\section*{The question}

The repulsion between two electrons in the 3d shell of a nickel atom is described by three Slater--Condon parameters, $F^0$, $F^2$ and $F^4$. We model the shell by five real d orbitals that share the radial function $r^2e^{-\alpha r^2}$, with an assumed exponent $\alpha=1.5$~bohr$^{-2}$. All numbers below belong to this model. What are the sign and the size of the change in the repulsion when
\begin{enumerate}
\item the whole shell contracts,
\item one of the two interacting charge clouds contracts while the other stays fixed,
\item the interaction is screened at long range,
\item the two clouds are moved apart?
\end{enumerate}
We derive one integral formula that covers all four cases. Each case is then predicted by reasoning and checked by calculation.

Formulas are in atomic units, with lengths in bohr and energies in hartree; numerical energies are converted to electronvolts. For real orbitals the repulsion integral is
\begin{equation}
(ab|cd)=\iint \phi_a(\mathbf r_1)\phi_b(\mathbf r_1)\,\frac{1}{r_{12}}\,\phi_c(\mathbf r_2)\phi_d(\mathbf r_2)\,d^3r_1\,d^3r_2 .
\end{equation}
We call the product $\phi_a\phi_b$ the cloud of electron 1 and $\phi_c\phi_d$ the cloud of electron 2.

\section*{Clouds as derivatives of a Gaussian}

Let $\phi_a$ be an unnormalised Cartesian Gaussian on centre $\mathbf A$, with $x$ factor $(x-A_x)^i e^{-a(x-A_x)^2}$ and similar factors in $y$ and $z$. Let $\phi_b$ have centre $\mathbf B$, exponent $b$ and power $j$. The product of the two exponentials is a Gaussian with exponent $p=a+b$ and centre $\mathbf P=(a\mathbf A+b\mathbf B)/p$. The second cloud has exponent $q$ and centre $\mathbf Q$ in the same way. We write $X_{AB}=A_x-B_x$, and likewise for other centres and axes.

The Hermite Gaussians $\Lambda_t=(\partial/\partial P_x)^t e^{-p(x-P_x)^2}$ satisfy
\begin{equation}
(x-P_x)\Lambda_t=\frac{\Lambda_{t+1}}{2p}+t\Lambda_{t-1}.
\end{equation}
Expand the $x$ factor of the cloud as $\sum_t E^{ij}_t\Lambda_t$. Multiplying by $x-A_x=(x-P_x)+X_{PA}$ and collecting terms gives
\begin{equation}\label{eq:E}
E^{i+1,j}_t=\frac{E^{ij}_{t-1}}{2p}+X_{PA}E^{ij}_t+(t+1)E^{ij}_{t+1},
\qquad E^{00}_0=e^{-abX_{AB}^2/p}.
\end{equation}
Coefficients outside $0\le t\le i+j$ are zero, and $j$ is raised by the same rule with $X_{PB}$. The product of the coefficients for the three axes is written $E^{ab}_{tuv}$.

\section*{The McMurchie--Davidson formula}

Start with two spherical Gaussians and insert
\begin{equation}\label{eq:kernel}
\frac{1}{r_{12}}=\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2r_{12}^2}\,ds .
\end{equation}
Define $\rho=pq/(p+q)$ and $T=\rho|\mathbf P-\mathbf Q|^2$. The six space integrals are Gaussian and give $\pi^3[pq+(p+q)s^2]^{-3/2}\exp[-Ts^2/(\rho+s^2)]$. The substitution $w=s/\sqrt{\rho+s^2}$ then yields
\begin{equation}\label{eq:ss}
\iint\frac{e^{-p|\mathbf r_1-\mathbf P|^2}e^{-q|\mathbf r_2-\mathbf Q|^2}}{r_{12}}\,d^3r_1\,d^3r_2
=\frac{2\pi^{5/2}}{pq\sqrt{p+q}}\,F_0(T),
\end{equation}
where the Boys functions are
\begin{equation}
F_n(T)=\int_0^1 w^{2n}e^{-Tw^2}\,dw .
\end{equation}
A subscript on $F$ marks a Boys function and a superscript a Slater--Condon parameter.

Each Hermite Gaussian is a derivative with respect to a centre, and that derivative can be taken outside the integral. Because Eq.~\eqref{eq:ss} depends on the centres through $\mathbf P-\mathbf Q$, a derivative with respect to $\mathbf Q$ is minus the derivative with respect to $\mathbf P$. This gives the McMurchie--Davidson formula
\begin{equation}\label{eq:MD}
(ab|cd)=\frac{2\pi^{5/2}}{pq\sqrt{p+q}}\sum_{tuv}\sum_{t'u'v'}E^{ab}_{tuv}E^{cd}_{t'u'v'}(-1)^{t'+u'+v'}R^0_{t+t',u+u',v+v'},
\end{equation}
in which, with $\partial_x=\partial/\partial P_x$ and so on,
\begin{equation}
R^n_{tuv}=\partial_x^t\partial_y^u\partial_z^v R^n_{000},\qquad R^n_{000}=(-2\rho)^nF_n(T).
\end{equation}
Since $dF_n/dT=-F_{n+1}$, we have $\partial_xR^n_{000}=X_{PQ}R^{n+1}_{000}$. Differentiating $t$ more times with the Leibniz rule gives the Hermite Coulomb recurrence
\begin{equation}\label{eq:R}
R^n_{t+1,u,v}=t\,R^{n+1}_{t-1,u,v}+X_{PQ}\,R^{n+1}_{tuv}.
\end{equation}
The indexes $u$ and $v$ are raised in the same way with $Y_{PQ}$ and $Z_{PQ}$.

\section*{The d shell on one centre}

Give the orbitals of electron 1 the exponent $\alpha$ and those of electron 2 the exponent $\beta$, so that $p=2\alpha$ and $q=2\beta$. The normalised radial probability is $D_\alpha(r)\propto r^6e^{-2\alpha r^2}$, with moments $\langle r^2\rangle=7/(4\alpha)$ and $\langle r^4\rangle=63/(16\alpha^2)$. Expand the interaction in Legendre polynomials of the angle $\gamma$ between $\mathbf r_1$ and $\mathbf r_2$, as $\sum_kV_k(r_1,r_2)P_k(\cos\gamma)$. The parameters are defined by
\begin{equation}
F^k=\int_0^\infty\!\!\int_0^\infty D_\alpha(r_1)D_\beta(r_2)V_k(r_1,r_2)\,dr_1\,dr_2 .
\end{equation}
For the Coulomb interaction $V_k=r_<^k/r_>^{k+1}$, where $r_<$ and $r_>$ are the smaller and the larger radius.

Take normalised orbitals $\phi_1,\phi_2,\phi_3$ with the polynomial factors $xy$, $xz$ and $(x^2-y^2)/2$. The addition theorem of spherical harmonics and the angular integrals give one Coulomb integral and two exchange integrals:
\begin{equation}\label{eq:ang}
\begin{aligned}
J&=(11|11)=F^0+\tfrac{4}{49}F^2+\tfrac{36}{441}F^4,\\
K_1&=(12|12)=\tfrac{3}{49}F^2+\tfrac{20}{441}F^4,\\
K_2&=(13|13)=\tfrac{35}{441}F^4 .
\end{aligned}
\end{equation}
We now evaluate these three with Eq.~\eqref{eq:MD}. On one centre, Eq.~\eqref{eq:E} turns the powers $x$, $x^2$ and $x^3$, each times $\Lambda_0$, into $\Lambda_1/(2p)$, $\Lambda_0/(2p)+\Lambda_2/(2p)^2$ and $3\Lambda_1/(2p)^2+\Lambda_3/(2p)^3$. In terms of the unit charge $g=(p/\pi)^{3/2}e^{-p|\mathbf r-\mathbf P|^2}$, the clouds are
\begin{equation}
\begin{aligned}
\phi_1^2&=\Big(1+\frac{\partial_x^2}{2p}\Big)\Big(1+\frac{\partial_y^2}{2p}\Big)g,\\
\phi_1\phi_2&=\Big(1+\frac{\partial_x^2}{2p}\Big)\frac{\partial_y\partial_z}{2p}\,g,\\
\phi_1\phi_3&=\frac{\partial_x^3\partial_y-\partial_x\partial_y^3}{8p^2}\,g .
\end{aligned}
\end{equation}
Every term has even total order, so the sign factor in Eq.~\eqref{eq:MD} is $+1$. The prefactor and the two normalisations combine into an energy scale $W$, and a second quantity $\sigma\le1$ measures how well the cloud sizes match:
\begin{equation}
W=2\sqrt{\frac{\rho}{\pi}},\qquad \rho=\frac{2\alpha\beta}{\alpha+\beta},\qquad \sigma=\frac{4\alpha\beta}{(\alpha+\beta)^2}.
\end{equation}

At $\mathbf P=\mathbf Q$ the last term of Eq.~\eqref{eq:R} drops out. Then $R^0_{tuv}$ vanishes if any index is odd, and for even indexes, with $(-1)!!=1$,
\begin{equation}
R^0_{tuv}=(t-1)!!\,(u-1)!!\,(v-1)!!\int_0^1(-2\rho w^2)^{(t+u+v)/2}\,dw .
\end{equation}
Under the $w$ integral, the operator $(1+\partial_x^2/2p)(1+\partial_x^2/2q)$ therefore becomes $h=1-w^2+\tfrac34\sigma w^4$. Treating the other factors in the same way gives
\begin{equation}\label{eq:JK}
J=W\!\int_0^1\! h^2\,dw,\quad
K_1=\frac{W\sigma}{4}\!\int_0^1\! w^4h\,dw,\quad
K_2=\frac{3W\sigma^2}{16}\!\int_0^1\! w^8\,dw .
\end{equation}
Integrating, and solving Eq.~\eqref{eq:ang} from the last line upward, we obtain
\begin{equation}\label{eq:Fk}
F^0=\frac{128+16\sigma+7\sigma^2}{240}\,W,\quad
F^2=\frac{7\sigma(8+5\sigma)}{240}\,W,\quad
F^4=\frac{63\sigma^2}{240}\,W .
\end{equation}

The reference state has $\beta=\alpha$, hence $\rho=\alpha$ and $\sigma=1$. Its root-mean-square radius is 0.0572~nm and $W=37.6$~eV. The parameters are $F^0=23.7$~eV, $F^2=14.3$~eV and $F^4=9.87$~eV, which give $J=25.6$~eV and $K_1=1.32$~eV. Each change below starts from this state.

\section*{Change 1: the whole shell contracts}

Multiply both exponents by $\lambda=1.1$.

\emph{Reasoning.} All lengths shrink by the factor $\lambda^{-1/2}$, and the shapes stay the same. A Coulomb energy is an inverse length, so all three parameters rise by the same fraction. To first order that fraction is $(\lambda-1)/2$, or 5.0\,\%.

\emph{Calculation.} In Eq.~\eqref{eq:Fk}, $\sigma$ stays at 1 and $W$ grows by $\sqrt\lambda$, a rise of 4.88\,\%. The shifts of $F^0$, $F^2$ and $F^4$ are 1.15, 0.696 and 0.482~eV.

\section*{Change 2: one cloud contracts}

Keep $\alpha$ and set $\beta=\lambda\alpha$.

\emph{Reasoning.} Each $F^k$ is symmetric in $\alpha$ and $\beta$, so to first order one exponent supplies half of the response to change 1. All three parameters should rise by $(\lambda-1)/4$, which is 2.5\,\% at $\lambda=1.1$.

A large contraction acts differently. Because $V_k\le r_2^k/r_1^{k+1}$, the parameter $F^k$ is at most $\langle r^k\rangle_\beta\langle r^{-k-1}\rangle_\alpha$, and this bound scales as $\lambda^{-k/2}$. A cloud that shrinks toward a point loses its higher multipole moments. Thus $F^2$ and $F^4$ must pass through a maximum and then fall toward zero.

\emph{Calculation.} Now $W$ grows by $\sqrt{2\lambda/(1+\lambda)}$, while $\sigma=4\lambda/(1+\lambda)^2$ falls below 1 at second order in $\lambda-1$. Equation~\eqref{eq:Fk} gives these relative changes:
\begin{center}
\begin{tabular}{cccc}
$\lambda$ & $F^0$ (\%) & $F^2$ (\%) & $F^4$ (\%)\\
\hline
1.1 & $2.31$ & $2.03$ & $1.89$\\
2 & $13.0$ & $-1.75$ & $-8.76$
\end{tabular}
\end{center}
The small contraction raises all three parameters. The large one raises $F^0$ but lowers $F^2$ and $F^4$. Since $F^4\propto\lambda^{5/2}(1+\lambda)^{-9/2}$, its maximum lies at $\lambda=5/4$.

The plot compares the first-order prediction $(\lambda-1)/4$ with the relative changes of $F^0$, $F^2$ and $F^4$ from Eq.~\eqref{eq:Fk}, as one cloud contracts and the other keeps $\alpha=1.5$~bohr$^{-2}$. All three parameters start with the predicted slope. Over the range shown $F^0$ keeps rising, though more slowly than predicted, while first $F^4$ and then $F^2$ pass through a maximum and fall below their reference values.

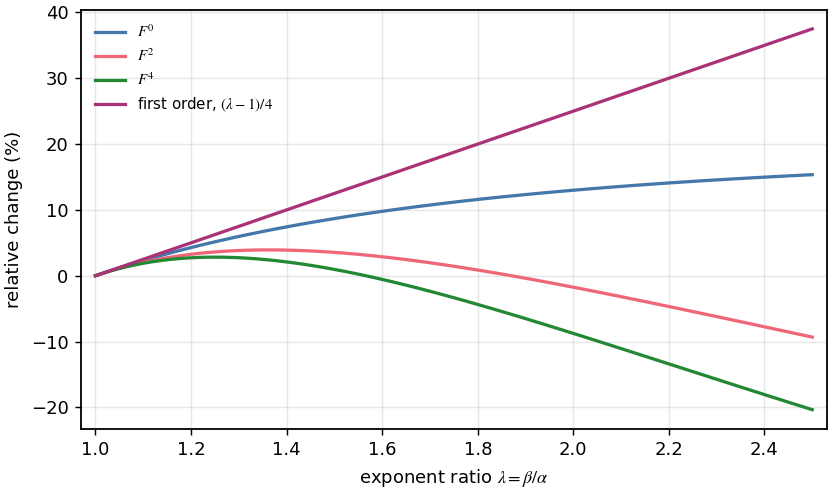

\section*{Change 3: the interaction is screened}

Replace $1/r_{12}$ by the model interaction $\mathrm{erfc}(\omega r_{12})/r_{12}$, with an assumed $\omega=0.3$~bohr$^{-1}$. The screening length $1/\omega$ is 0.176~nm.

\emph{Reasoning.} The part of the interaction that is removed is
\begin{equation}
\frac{\mathrm{erf}(\omega r_{12})}{r_{12}}=\frac{2\omega}{\sqrt\pi}\sum_{m=0}^\infty\frac{(-\omega^2r_{12}^2)^m}{m!\,(2m+1)} .
\end{equation}
Its leading term is a constant, which lowers $F^0$ and leaves $F^2$ and $F^4$ unchanged. Since $r_{12}^2=r_1^2+r_2^2-2r_1r_2\cos\gamma$, the polynomial $P_k$ first appears in the term $m=k$. Now $\cos^2\gamma$ contains $\tfrac23P_2$ and $\cos^4\gamma$ contains $\tfrac{8}{35}P_4$. To leading order in $\omega$, all three parameters therefore fall, by very different powers:
\begin{equation}\label{eq:est}
\Delta F^0\simeq-\frac{2\omega}{\sqrt\pi},\quad
\Delta F^2\simeq-\frac{8\omega^5\langle r^2\rangle^2}{15\sqrt\pi},\quad
\Delta F^4\simeq-\frac{32\omega^9\langle r^4\rangle^2}{945\sqrt\pi}.
\end{equation}

\emph{Calculation.} The removed part is Eq.~\eqref{eq:kernel} with the $s$ integral stopped at $\omega$. The $w$ integrals then stop at $w_0=\omega/\sqrt{\alpha+\omega^2}$, which is 0.238. The shortened Boys functions still obey $dF_n/dT=-F_{n+1}$, so Eqs.~\eqref{eq:MD} and \eqref{eq:R} keep their form. Integrating Eq.~\eqref{eq:JK} up to $w_0$ at $\sigma=1$ and solving Eq.~\eqref{eq:ang} gives
\begin{equation}\label{eq:scr}
\begin{aligned}
\Delta F^0&=-\frac{W}{240}\big(240w_0-160w_0^3+104w_0^5-40w_0^7+7w_0^9\big),\\
\Delta F^2&=-\frac{7W}{240}\big(28w_0^5-20w_0^7+5w_0^9\big),\\
\Delta F^4&=-\frac{63W}{240}\,w_0^9 .
\end{aligned}
\end{equation}
\begin{center}
\begin{tabular}{lccc}
 & $\Delta F^0$ (eV) & $\Delta F^2$ (meV) & $\Delta F^4$ (meV)\\
\hline
Estimate, Eq.~\eqref{eq:est} & $-9.21$ & $-27.1$ & $-0.0313$\\
Calculation, Eq.~\eqref{eq:scr} & $-8.62$ & $-22.5$ & $-0.0241$
\end{tabular}
\end{center}
The signs are as predicted, and each loss is smaller than its leading-order estimate. The Coulomb integral $J$ falls by 33.6\,\%. The exchange integral $K_1$, which contains no $F^0$, falls by 0.104\,\%.

\section*{Change 4: the clouds move apart}

Displace one of the two clouds $\phi_1^2$ by a vector $\mathbf L$ of length $L=0.2$~bohr, so that $T=\alpha L^2=0.060$. The parameters $F^k$ were defined for a common centre, so we follow $J$ itself.

\emph{Reasoning.} If $\tilde n$ is the Fourier transform of $\phi_1^2$, then
\begin{equation}
J(\mathbf L)=\int\frac{d^3\kappa}{(2\pi)^3}\,\frac{4\pi}{\kappa^2}\,|\tilde n(\boldsymbol\kappa)|^2\cos(\boldsymbol\kappa\cdot\mathbf L).
\end{equation}
The cosine multiplies a non-negative weight. Hence $J$ falls in every direction, and the fall starts at order $L^2$. Poisson's equation fixes the curvature at $\mathbf L=0$ as $\nabla^2J=-4\pi\int\phi_1^4\,d^3r$, where the integral equals $\tfrac{9}{16}(\alpha/\pi)^{3/2}$. Averaged over directions, the second-order change is
\begin{equation}\label{eq:avg}
\overline{\Delta J}=\frac{L^2}{6}\nabla^2J=-\frac{3}{16}\,WT .
\end{equation}
This predicts a shift of $-0.423$~eV.

\emph{Calculation.} For a displacement along $z$, $X_{PQ}$ and $Y_{PQ}$ remain zero, and the integrand of $J$ gains the factor $e^{-Tw^2}$ from the Boys functions. For a displacement along $x$, the last term of Eq.~\eqref{eq:R} contributes:
\begin{equation}
R^n_{200}=R^{n+1}_{000}+L^2R^{n+2}_{000},\qquad
R^n_{400}=3R^{n+2}_{000}+6L^2R^{n+3}_{000}+L^4R^{n+4}_{000}.
\end{equation}
With $h$ taken at $\sigma=1$, the two cases become
\begin{equation}
\begin{aligned}
J_z&=W\int_0^1h^2e^{-Tw^2}\,dw,\\
J_x&=W\int_0^1h\,\big[h+T(2w^4-3w^6)+T^2w^8\big]e^{-Tw^2}\,dw .
\end{aligned}
\end{equation}
The shifts are $-0.388$~eV along $z$ and $-0.416$~eV along $x$, so at this displacement the repulsion has fallen more along $x$, in the plane of the orbital lobes. To first order in $T$, the shift along axis $i$ is $-c_iWT$, with $c_x=c_y=0.1938$ and $c_z=0.1749$. The mean of the three coefficients is $3/16$, as Eq.~\eqref{eq:avg} requires.

\section*{Telling the one-centre changes apart}

The ratio $F^4/F^2$ responds differently to the first three changes. A contraction of the whole shell leaves it at $9/13$, or 0.6923. A mismatch of the cloud sizes lowers it to $9\sigma/(8+5\sigma)$, which is 0.6429 at $\lambda=2$. The assumed screening raises it to 0.6934. These results rest on one Gaussian radial function per cloud, on orbitals held fixed apart from the stated change and, for the screening, on the assumed form of the interaction.